Dear Clara,

The path of a freezing ternary melt with stoichiometric solids follows from the balance of atoms together with the saturation conditions of the solids. Here is what the balance gives in general, followed by a model with one liquid and four solids in which each stage can be solved by hand, including the stage where an early crystal is resorbed.

## The general statement

Let $B$ be the bulk composition, $L$ the liquid and $S_j$ the solids, all written as atomic fractions. Phase amounts $f$ are fractions of all atoms. The pressure is fixed, nothing leaves the sample, and all solid stays in equilibrium with the liquid. Then

$$B=f_L L+\sum_j f_jS_j=(1-f_s)L+f_s\bar S,\qquad f_s=\frac{|L-B|}{|L-\bar S|},$$

where $\bar S$ is the mean composition of the solid. Four consequences follow.

1. **One solid.** $\bar S=S$ is fixed, so $L$ lies on the ray from $S$ through $B$, beyond $B$.
2. **Two solids.** $L$ follows their boundary curve, and $\bar S$ lies where the line $LB$ cuts the join of the two solids.
3. **A reaction curve $L+\alpha\to\beta$.** If $\alpha$ runs out on the curve, then $B=f_LL+f_\beta\beta$. The liquid leaves the curve at the point where $L$, $B$ and $\beta$ are collinear.
4. **The end.** When $f_L=0$, $B$ is a mixture of the solids present. A bulk point inside a compatibility triangle needs all three of its corners. With triangles that do not overlap, the last liquid therefore sits at the invariant point of the triangle containing $B$, whether or not the liquid left a reaction curve earlier.

## The model

Take a model contact melt made of a metal M, a semiconductor element Q and a second metal X. The liquid is an ideal solution with atomic fractions $(m,q,x)$ and $m+q+x=1$. The solids admitted are

$$\alpha=\mathrm{M_2Q}=(\tfrac23,\tfrac13,0),\quad \beta=\mathrm{MQ}=(\tfrac12,\tfrac12,0),\quad \mathrm Q=(0,1,0),\quad \mathrm X=(0,0,1).$$

Equality of chemical potentials gives each solid a saturation product, for instance $m^2q=K_\alpha(T)$. Here $d\ln K/dT=H/(RT^2)$, where $H$ is the heat of dissolving one mole of formula units into the liquid. I assume $H=h$ for Q and X, and $H=2h$ for both compounds. With

$$w=\exp\!\left[-\frac hR\left(\frac1T-\frac1{T_E}\right)\right],$$

which falls on cooling, the four saturation conditions are

$$m^2q=m^*b\,w^2\;(\alpha),\quad mq=b\,w^2\;(\beta),\quad q=q_Ew\;(\mathrm Q),\quad x=x_Ew\;(\mathrm X),$$

with $b=m_Eq_E$. A solid that is absent must have its left side no larger than its right side.

The constants are chosen so that $\beta$, Q and X saturate together at $w=1$, in the liquid $E=(m_E,q_E,x_E)$. The assumed values are $m_E=$ 0.1, $q_E=$ 0.5, hence $x_E=$ 0.400, together with $m^*=$ 0.2, $T_E=$ 900 K and $h=$ 30 kJ/mol. All numbers below belong to this model.

For one mole of atoms, the Gibbs energy behind these conditions is, up to a constant at given $T$ and $B$,

$$\frac{G}{RT}=\sum_i n_i\ln\frac{n_i}{n_L}+\frac{f_\alpha}3\ln K_\alpha+\frac{f_\beta}2\ln K_\beta+f_{\mathrm Q}\ln K_{\mathrm Q}+f_{\mathrm X}\ln K_{\mathrm X},$$

where $n_i$ are the amounts in the liquid and $n_L$ is their sum. The divisors 3 and 2 count atoms per formula unit. This function is convex in the phase amounts, so a state that satisfies the saturation conditions and the balance of atoms is an equilibrium state.

## The reaction curve and its end

Divide the $\alpha$ condition by the $\beta$ condition. Where both solids are saturated,

$$m=m^*,\qquad q=c\,w^2,\qquad c=\frac b{m^*}.$$

The boundary is a straight line because the two compounds have the same heat of dissolution. Liquids with $m>m^*$ saturate in $\alpha$ before $\beta$, and those with $m<m^*$ in $\beta$ before $\alpha$. The composition of $\beta$ itself has $m=\frac12>m^*$, so it lies on the $\alpha$ side of the line.

On this line $q$ falls and $x=1-m^*-q$ grows as you cool. The line ends at the point $P$, where X saturates too:

$$m^*+x_Ew+c\,w^2=1,\qquad w_P=\frac{-x_E+\sqrt{x_E^2+4c(1-m^*)}}{2c}.$$

This gives $w_P=$ 1.16 and $P=$ (0.2, 0.336, 0.464). For $w>w_P$ the left side of the first equation exceeds 1, so X is unsaturated. Q is unsaturated as long as $cw^2<q_Ew$, that is, $w<m^*/m_E$. The stretches of the line used below satisfy this.

Now let a bulk $B=(m_B,q_B,x_B)$ reach the line. Neither compound contains X, so $f_L=x_B/x$. The balance of M gives

$$f_\alpha=6\left[f_L\left(\tfrac12-m^*\right)-\left(\tfrac12-m_B\right)\right],\qquad f_\beta=1-f_L-f_\alpha .$$

As $x$ grows, $f_L$ shrinks. For each mole of atoms by which the liquid shrinks, $\alpha$ loses $3-6m^*=$ 1.80 moles of atoms and $\beta$ gains $4-6m^*=$ 2.80. That is the reaction $L+\alpha\to\beta$, with its sign fixed by $m^*<\frac12$.

## First bulk: the crystal disappears on the curve

Take $B=$ (0.3, 0.45, 0.250), which has $q_B>m_B$ and therefore lies in the triangle $\beta$–Q–X.

**Primary $\alpha$.** The liquid is $L=\alpha+t(B-\alpha)$ with $t=1/f_L$. At a point of this ray,

$$t\,\frac{d\ln(m^2q)}{dt}=3-\frac4{3m}-\frac1{3q}=-\frac{3x}{m+q}-\frac{(m-2q)^2}{3mq(m+q)}<0 .$$

So $w$ falls as the liquid moves away from $\alpha$: cooling drives it outward. It meets the line $m=m^*$ at

$$t_1=\frac{\frac23-m^*}{\frac23-m_B}.$$

Along this segment $q$ and $x$ rise while $w$ falls, so it is enough to check at its end that Q and X are unsaturated. They are.

**Resorption.** The liquid now follows the line $m=m^*$, and $\alpha$ shrinks. Setting $f_\alpha=0$ gives

$$\frac1{f_L}=t_2=\frac{\frac12-m^*}{\frac12-m_B},\qquad L_2=\beta+t_2(B-\beta).$$

This is the collinearity of $L$, $B$ and $\beta$. It occurs at $x=$ 0.375, before the line ends at $x_P=$ 0.464.

**$\beta$ alone.** The liquid continues on the ray $L=\beta+t(B-\beta)$. There

$$t\,\frac{d\ln(mq)}{dt}=2-\frac1{2m}-\frac1{2q}=-\frac{2x}{m+q}-\frac{(m-q)^2}{2mq(m+q)}<0,$$

so $w$ falls again. Write $u=\frac12-m_B$ and $v=\frac12-q_B$, with $u+v=x_B$. Saturation in X requires $b\,x^2=x_E^2\,mq$, which becomes

$$A\,t^2+\tfrac12x_E^2x_B\,t-\tfrac14x_E^2=0,\qquad A=b\,x_B^2-x_E^2uv .$$

Its positive root is $t_3=$ 1.76. Q remains unsaturated up to this point.

**$\beta$ and X.** On this boundary curve $m+q=1-x_Ew$ and $mq=bw^2$, so

$$q-m=\sqrt{(1-x_Ew)^2-4bw^2},\qquad f_L=\frac{q_B-m_B}{q-m}.$$

The second formula holds because $\beta$ and X each contain equal fractions of M and Q. As $w$ falls to 1, $q-m$ grows and the liquid shrinks. At $w=1$ the liquid reaches $E$ and Q saturates. The remaining liquid freezes there, leaving

$$f_\beta=2m_B,\qquad f_{\mathrm Q}=q_B-m_B,\qquad f_{\mathrm X}=x_B .$$

The complete path is:

| Stage | $w$ | $T$ (K) | $m$ | $q$ | $x$ | $f_L$ | $f_\alpha$ | $f_\beta$ | $f_{\mathrm X}$ | $f_{\mathrm Q}$ |
|---|---|---|---|---|---|---|---|---|---|---|
| $\alpha$ appears | 2.01 | 1090 | 0.3 | 0.45 | 0.250 | 1 | 0 | 0 | 0 | 0 |
| $\beta$ appears | 1.39 | 980 | 0.2 | 0.482 | 0.318 | 0.786 | 0.214 | 0 | 0 | 0 |
| during resorption | 1.35 | 973 | 0.2 | 0.456 | 0.344 | 0.726 | 0.107 | 0.167 | 0 | 0 |
| $\alpha$ is gone | 1.30 | 964 | 0.2 | 0.425 | 0.375 | 0.667 | 0 | 0.333 | 0 | 0 |
| X appears | 1.10 | 922 | 0.147 | 0.412 | 0.441 | 0.567 | 0 | 0.433 | 0 | 0 |
| arrival at $E$ | 1 | 900 | 0.1 | 0.5 | 0.400 | 0.375 | 0 | 0.525 | 0.100 | 0 |
| frozen | 1 | 900 | – | – | – | 0 | 0 | 0.600 | 0.250 | 0.150 |

## Second bulk: the liquid disappears first

Now take $B'=$ (0.4, 0.35, 0.250). It contains the same fraction of X, but $m_{B'}>q_{B'}$, so it lies in the triangle $\alpha$–$\beta$–X.

Primary $\alpha$ again carries the liquid to the line $m=m^*$, this time at $x=$ 0.438. Collinearity with $\beta$ would require $x=$ 0.750, which lies beyond the end of the line at $x_P=$ 0.464. Some $\alpha$ therefore survives to $P$.

To see what happens at $P$, take the balance of M minus Q. Since $\beta$ and X drop out of it,

$$f_\alpha=3\left[(m_{B'}-q_{B'})+f_L(q_P-m^*)\right].$$

The bracket multiplying $f_L$ is positive, because $q_P>m^*$. As liquid is consumed at $P$, $\alpha$ is consumed with it: the reaction is $L+\alpha\to\beta+\mathrm X$. On arrival $f_L=$ 0.539, $f_\alpha=$ 0.370 and $f_\beta=$ 0.0908. When the liquid is gone, $f_\alpha=$ 0.150, $f_\beta=$ 0.600 and $f_{\mathrm X}=$ 0.250.

The same formula decides every bulk that reaches $P$ along the reaction line:

- **$m_B>q_B$:** the liquid runs out while $\alpha$ remains, and freezing ends at $P$.
- **$m_B<q_B$:** $\alpha$ runs out while $f_L=(q_B-m_B)/(q_P-m^*)$ is left. This liquid follows the $\beta$–X curve to $E$.
- **$m_B=q_B$:** both run out together at $P$, leaving $\beta$ and X.

## The model against the general statement

You can check the geometry at the table's intermediate stage, $w=$ 1.35. Extend the line from $L$ through $B$ to the join $\alpha$–$\beta$, where $x=0$. It cuts the join at

$$m_{\bar S}=m^*+(m_B-m^*)\frac{x}{x-x_B}=\text{0.565}.$$

On the join the share of $\alpha$ in the solid is $6(m_{\bar S}-\frac12)=$ 0.389. The saturation formulas give $f_\alpha/(f_\alpha+f_\beta)=$ 0.389. The lever ratio $|L-B|/|L-\bar S|$ is 0.274, and the solid fraction from the formulas is $1-f_L=$ 0.274.

The rest of the comparison is as follows:

| General statement | Model |
|---|---|
| The liquid moves away from the one solid present | Rays from $\alpha$, and later from $\beta$, through $B$ |
| $\bar S$ lies on the join of two solids | It moves from $\alpha$ to $\beta$ during resorption |
| The reaction curve is left at collinearity | $f_\alpha=0$ at $t_2$, if this comes before $P$ |
| Freezing ends at the invariant of the triangle containing $B$ | $E$ for the first bulk, $P$ for the second |

For reading a frozen sample, this separates two questions. The triangle that contains the bulk point fixes which solids remain. The position of the collinearity point relative to $P$ fixes whether $\alpha$ vanishes on the reaction line or survives as far as $P$. In the first sample $\alpha$ crystallised up to a fraction 0.214 of all atoms, and none of it is left in the final solid.

The first bulk loses all its $\alpha$ while the second keeps some, as the plot of $f_\alpha$ against the solid fraction $f_s$ shows for $m^*=$ 0.2, $m_E=$ 0.1 and $q_E=$ 0.5. For $B$ the amount rises, then falls to zero at $f_s=$ 0.333. For $B'$ the fall becomes gentler once the liquid is at $P$, from $f_s=$ 0.461 on, and $f_\alpha=$ 0.150 remains when the liquid is gone.

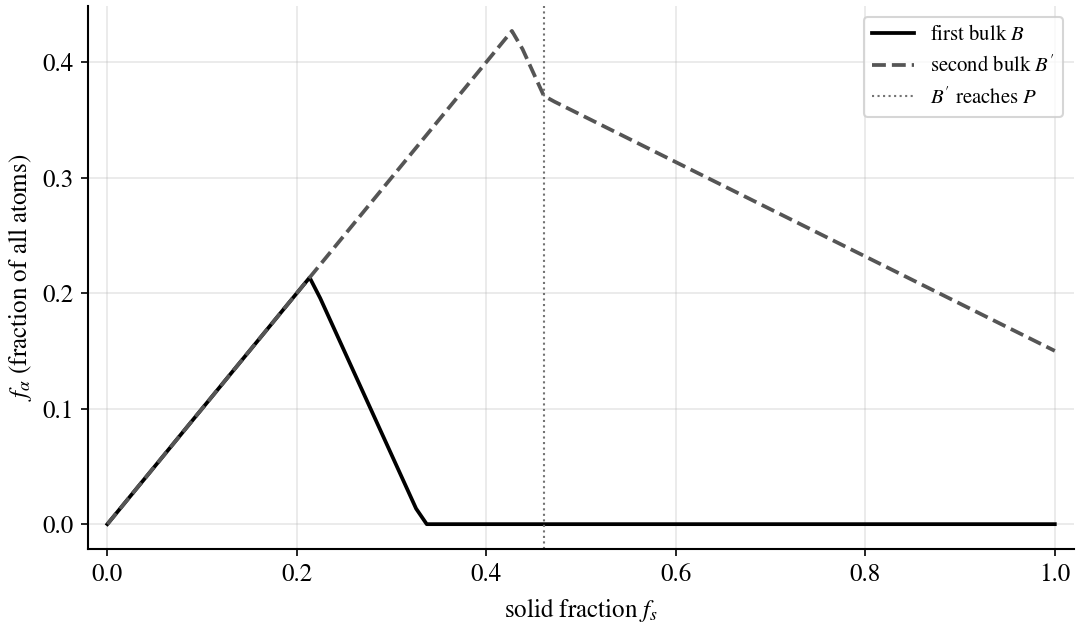

Martin